# Reading the source velocity from a saturated transistor

In a field-effect transistor, the gate draws a sheet of mobile charge into the channel, and the drain voltage pulls it along. The current per unit width is the charge per unit area times its drift velocity. In steady state this product is the same everywhere along the channel, so where the charge thins out towards the drain, the carriers must move faster. Their drift velocity has an upper limit, the saturation velocity $v_{sat}$, taken here as $6.7\times10^{6}$ cm/s.

The figure applies a drift model without source resistance to three channel lengths $L$ at the same gate-to-source voltage $V_{gs}$. The coloured curves give the current that the channel as a whole delivers. The black line gives the most that the charge at the drain end can carry, moving at $v_{sat}$.

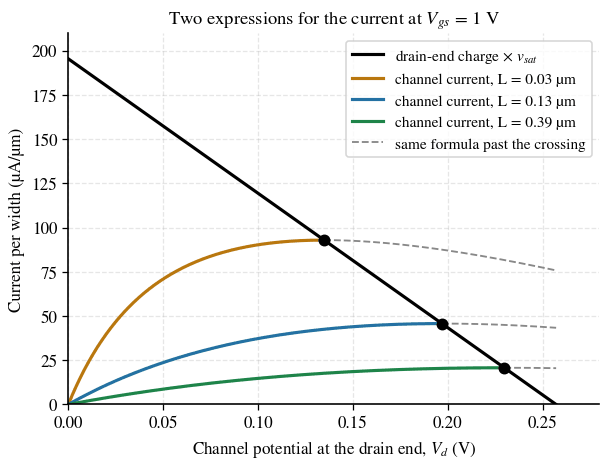

Beyond each black dot, the dashed continuation lies above the black line: it would require carriers at the drain end to exceed $v_{sat}$. The dot therefore marks the saturation current, with the drain-end carriers at their limiting velocity.

How fast do carriers move at the *source* end at that moment? No axis shows this velocity, but the black line contains it. At $V_d=0$ the drain end holds as much charge as the source end, so the line's left intercept is the source charge times $v_{sat}$. The height of a dot is the actual current, which is the source charge times the source velocity $v_s$. Dividing one by the other removes the charge:

$$\frac{v_s}{v_{sat}}=\frac{\text{height of the dot}}{\text{left intercept of the black line}}$$

For the blue curve this gives about $46/195\approx0.24$, or $v_s\approx1.6\times10^{6}$ cm/s. The horizontal axis offers a check on the reading. Because the black line is straight, the same fraction is the distance from the dot's position to the line's zero, divided by the whole span: $(0.26-0.20)/0.26\approx0.23$.

Now estimate the fraction for the orange dot, and compare it with one half. This channel is thirteen times shorter than the green one, yet its dot is only between four and five times higher. The gate fixes the same source charge in all three channels, so that whole gain in current is a gain in source velocity.

The inverse of your orange fraction has a meaning too. It is the largest factor by which further shortening could still raise the current in this model, since $v_s$ cannot pass $v_{sat}$. In a real channel of 0.03 µm, carriers can overshoot $v_{sat}$ or cross with few collisions. The model leaves out both effects, so there the estimate describes the drift picture rather than an actual device.

Timing: the run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
